\section{The discrete Berry phase: an inverse problem at the H$_3$ intersection}

\subsection*{Model and data}

Let $\rho$ and $\varphi$ be polar coordinates in the plane of the two distortions that lift the electronic degeneracy of equilateral H$_3$. We model the intersection by two orthonormal electronic states, taken to be independent of geometry, and the Hamiltonian
\begin{equation}
H=-k\rho\,(\sigma_x\cos\varphi+\sigma_y\sin\varphi)-\Delta\,\sigma_z ,
\label{eq:H}
\end{equation}
where the $\sigma_i$ are Pauli matrices and $k>0$. The two basis states are complex conjugates of each other, so $\Delta$ is a term that breaks time reversal, added to open a gap at $\rho=0$. Both $k$ and $\Delta$ are parameters of this model, not properties of the molecule.

A calculation at $N\ge3$ geometries $\varphi_j=2\pi j/N$ on a circle of fixed $\rho$ returns normalised ground states $|u_j\rangle$, each with an arbitrary phase. If no two neighbours are orthogonal, they define, modulo $2\pi$, the discrete Berry phase
\begin{equation}
\gamma_N=-\operatorname{Im}\ln\prod_{j=0}^{N-1}\langle u_j|u_{j+1}\rangle ,
\qquad |u_N\rangle=|u_0\rangle .
\label{eq:def}
\end{equation}
The following values stand for the output of ab initio loops of radius $\rho=0.01$~\AA. They were made for this exercise, rounded to 0.001~rad, and are quoted in the interval $(-2\pi,0)$.
\begin{center}
\begin{tabular}{lcccc}
\hline
$N$ & 4 & 8 & 16 & 32\\
$\gamma_N$ (rad) & $-1.116$ & $-1.335$ & $-1.383$ & $-1.395$\\
\hline
\end{tabular}
\end{center}
The gap between the two states on the loop, rounded to 0.1~meV, is $E=72.1$~meV. We seek $k$, $\Delta$ and the Berry phase of the continuous loop, with their errors.

\subsection*{Gauge invariance and the geodesic polygon}

With the projectors $P_j=|u_j\rangle\langle u_j|$, the product in Eq.~\eqref{eq:def} is the Bargmann invariant $\operatorname{Tr}(P_0P_1\cdots P_{N-1})$. A change $|u_j\rangle\to e^{i\chi_j}|u_j\rangle$ leaves every projector unchanged, so $\gamma_N$ is gauge invariant.

Use this freedom to make the overlaps real and positive one after another, $\langle u_j|u_{j+1}\rangle=\cos\alpha_j$. The last step then ends on a vector $e^{i\chi}|u_0\rangle$. For distinct neighbouring rays, the shortest geodesic of the Fubini--Study metric between them is represented by
\begin{equation}
|w(s)\rangle=\frac{\sin(\alpha_j-s)\,|u_j\rangle+\sin s\,|u_{j+1}\rangle}{\sin\alpha_j},
\qquad 0\le s\le\alpha_j .
\end{equation}
The quantity $\langle w|\partial_s w\rangle$ is real because all coefficients and overlaps are real, and imaginary because $\langle w|w\rangle=1$. It therefore vanishes: the vector is parallel transported along each edge, and $\chi$ is the Berry phase of the geodesic polygon in ray space. Closing the product with $|u_0\rangle$ instead of $e^{i\chi}|u_0\rangle$ multiplies a positive number by $e^{-i\chi}$, so $\gamma_N=\chi$.

\subsection*{Convergence}

Let $|u(t)\rangle$ be a smooth normalised family of period $2\pi$, sampled at $t_j=jh$ with $h=2\pi/N$, and let primes denote $t$ derivatives. Its Berry phase is $\gamma=i\int_0^{2\pi}\langle u|u'\rangle\,dt$. The parallel-transported vector $|v(t)\rangle$ on the same rays obeys $\langle v|v'\rangle=0$ and $|v(2\pi)\rangle=e^{i\gamma}|v(0)\rangle$. Gauge invariance then gives
\begin{equation}
\gamma_N=\gamma-\sum_{j=0}^{N-1}\arg\langle v(t_j)|v(t_{j+1})\rangle .
\label{eq:sum}
\end{equation}
The overlap $M(h)=\langle v(t-h/2)|v(t+h/2)\rangle$ satisfies $M(-h)=M(h)^*$, so its argument is odd in $h$. Its Taylor series has no linear term, and its cubic term is
\begin{equation}
\frac{ih^3}{24}\left(\operatorname{Im}\langle v|v'''\rangle-3\operatorname{Im}\langle v'|v''\rangle\right)
=-\frac{ih^3}{6}\operatorname{Im}\langle v'|v''\rangle .
\end{equation}
The equality uses $\operatorname{Im}\langle v|v'''\rangle=-\operatorname{Im}\langle v'|v''\rangle$, which follows on differentiating $\langle v|v'\rangle=0$ twice. Hence $\arg M=-(h^3/6)\operatorname{Im}\langle v'|v''\rangle+O(h^5)$, and Eq.~\eqref{eq:sum} becomes a midpoint sum, with the result
\begin{equation}
\gamma_N=\gamma+\frac{2\pi^2}{3N^2}\int_0^{2\pi}\operatorname{Im}\langle v'|v''\rangle\,dt+O(N^{-4}).
\label{eq:conv}
\end{equation}

\subsection*{The forward problem}

Equation~\eqref{eq:H} describes a spin $1/2$ in a field that sweeps a cone of polar angle $\theta$, with
\begin{equation}
E=2\sqrt{k^2\rho^2+\Delta^2},\qquad
c\equiv\cos\theta=\frac{2\Delta}{E},\qquad
\sin\theta=\frac{2k\rho}{E}.
\label{eq:cone}
\end{equation}
The ground state has components $\bigl(\cos(\theta/2),\,e^{i\varphi}\sin(\theta/2)\bigr)$, and all neighbouring overlaps are equal:
\begin{equation}
\langle u_j|u_{j+1}\rangle=\cos^2\frac{\theta}{2}+e^{2\pi i/N}\sin^2\frac{\theta}{2}
=e^{i\pi/N}\left(\cos\frac{\pi}{N}-ic\sin\frac{\pi}{N}\right).
\end{equation}
For $N\ge3$ the bracket has a positive real part, so
\begin{equation}
\gamma_N=-\pi+N\arctan\left(c\tan\frac{\pi}{N}\right).
\label{eq:closed}
\end{equation}
Expansion in $1/N$ gives
\begin{equation}
\gamma_N=-\pi(1-\cos\theta)+\frac{A}{N^2}+\frac{B}{N^4}+O(N^{-6}),
\label{eq:series}
\end{equation}
where
\begin{equation}
A=\frac{\pi^3}{3}\sin^2\theta\cos\theta,\qquad
B=\frac{\pi^5}{15}\sin^2\theta\cos\theta\,(2-3\cos^2\theta).
\end{equation}
On the cone, with $t=\varphi$, one has $|v\rangle=e^{-i\varphi\sin^2(\theta/2)}|u\rangle$ and $\operatorname{Im}\langle v'|v''\rangle=\frac14\sin^2\theta\cos\theta$, so Eq.~\eqref{eq:conv} yields the same $A$.

For $\Delta=0$, Eq.~\eqref{eq:closed} gives $\gamma_N=-\pi$ for every $N\ge3$ and every $k$, which is the sign change of a real state carried round the intersection. The data differ from $-\pi$ and thus require $\Delta\ne0$. The phases depend on the parameters through the ratio $\Delta/(k\rho)$, and the gap supplies the energy scale.

\subsection*{Inversion and propagation of errors}

As $c$ rises from $-1$ to $1$, Eq.~\eqref{eq:closed} rises monotonically from $-2\pi$ to $0$. Each datum therefore fixes one value of $c$,
\begin{equation}
c_N=\frac{\tan[(\gamma_N+\pi)/N]}{\tan(\pi/N)} .
\label{eq:inv}
\end{equation}
We take $\rho$ as free of error, treat the rounding errors as independent and uniform over one rounding step $q$, and propagate them to first order. Each has variance $q^2/12$, so the standard errors of the data are $\epsilon_\gamma=0.00029$~rad and $\epsilon_E=0.029$~meV. Dividing $\epsilon_\gamma$ by the slope $\partial\gamma_N/\partial c$ of Eq.~\eqref{eq:closed} gives the standard error of $c_N$,
\begin{equation}
\epsilon_N=\frac{1+c_N^2\tan^2(\pi/N)}{N\tan(\pi/N)}\,\epsilon_\gamma .
\end{equation}
\begin{center}
\begin{tabular}{rcc}
\hline
$N$ & $c_N$ & $\epsilon_N$\\
\hline
4 & 0.554639 & 0.000094\\
8 & 0.554648 & 0.000092\\
16 & 0.554801 & 0.000092\\
32 & 0.554721 & 0.000092\\
\hline
\end{tabular}
\end{center}
Within the model, four geometries thus determine $c$ nearly as precisely as 32. The least-squares estimate is the mean $\bar c$ with weights $\epsilon_N^{-2}$, whose standard error is $\epsilon_c=(\sum_N\epsilon_N^{-2})^{-1/2}$:
\begin{equation}
\bar c=0.554703\pm0.000046.
\end{equation}
The residual $\sum_N(c_N-\bar c)^2/\epsilon_N^2$ is 2.0 for three degrees of freedom, so one cone accounts for all four phases. The continuous loop has $\gamma=-\pi(1-\bar c)=-1.39894\pm0.00015$~rad, the error being $\pi\epsilon_c$.

Equation~\eqref{eq:cone} gives $\Delta=Ec/2$ and $k=E\sqrt{1-c^2}/(2\rho)$. Their logarithmic differentials are
\begin{equation}
\frac{\delta\Delta}{\Delta}=\frac{\delta E}{E}+\frac{\delta c}{c},\qquad
\frac{\delta k}{k}=\frac{\delta E}{E}-\frac{c\,\delta c}{1-c^2}.
\end{equation}
Since $\delta E$ and $\delta c$ are independent, averaging the squares and the product gives
\begin{equation}
\frac{\epsilon_\Delta^2}{\Delta^2}=\frac{\epsilon_E^2}{E^2}+\frac{\epsilon_c^2}{c^2},\qquad
\frac{\epsilon_k^2}{k^2}=\frac{\epsilon_E^2}{E^2}+\frac{c^2\epsilon_c^2}{(1-c^2)^2},\qquad
\frac{\operatorname{cov}(\Delta,k)}{\Delta\,k}=\frac{\epsilon_E^2}{E^2}-\frac{\epsilon_c^2}{1-c^2}.
\end{equation}
At $c=\bar c$ the parameters of the model are
\begin{equation}
\Delta=(19.997\pm0.008)\ \text{meV},\qquad
k=(2.9995\pm0.0012)\ \text{eV/\AA}.
\end{equation}
The gap contributes the larger term to both variances, and this shared error produces a correlation coefficient $\operatorname{cov}(\Delta,k)/(\epsilon_\Delta\epsilon_k)=0.96$. The data were generated from the assumed values $\Delta=20$~meV and $k=3$~eV/\AA, and each is recovered within one standard error.

\subsection*{Discretisation bias}

Reading $\gamma_N$ as the phase of the continuous loop would give the estimate $1+\gamma_N/\pi$ for $c$. By Eq.~\eqref{eq:series} it has a leading bias $A/(\pi N^2)$, with $A=3.97$, besides its random error $\epsilon_\gamma/\pi$. For $N=32$ this estimate exceeds $\bar c$ by 0.00125, against 0.00123 from the leading term; the excess is 14 times the random error. The leading bias falls to the size of the random error at $N=\sqrt{A/\epsilon_\gamma}\approx117$.

By Eq.~\eqref{eq:conv}, the $N^{-2}$ term of any smooth loop sampled at equal parameter steps cancels in the combination
\begin{equation}
\gamma_R=\frac{4\gamma_{2N}-\gamma_N}{3},\qquad
\epsilon_R=\frac{\sqrt{4^2+1}}{3}\,\epsilon_\gamma .
\end{equation}
The data for $N=16$ and $2N=32$ give $\gamma_R=-1.39900\pm0.00040$~rad without use of Eq.~\eqref{eq:H}. On the cone the leading remainder is $-B/(4N^4)=-0.00003$~rad, smaller in magnitude than $\epsilon_R$, and $\gamma_R$ agrees within $\epsilon_R$ with the phase $-\pi(1-\bar c)$ inferred from the model.

The discretisation error $\gamma_N-\gamma$ of the cone with $c=\bar c=0.5547$ is plotted against $N$ on logarithmic axes, together with the four data measured from $\gamma=-\pi(1-\bar c)$. It follows the leading term $A/N^2$ closely except at the smallest $N$, and reaches the rounding error $\epsilon_\gamma$ only at $N\approx117$. The remainder $|\gamma_R-\gamma|$ of the combination of $N$ and $2N$ geometries falls as $N^{-4}$ and is already well below $\epsilon_\gamma$ at $N=16$.

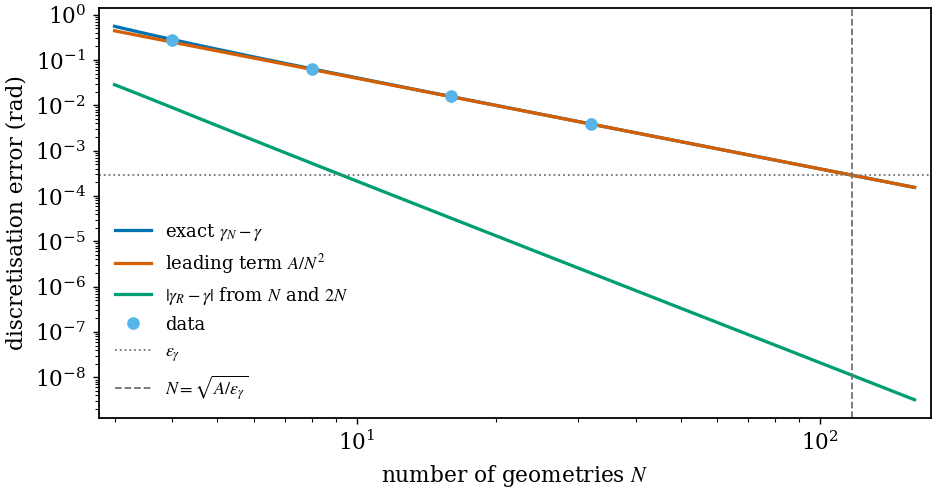

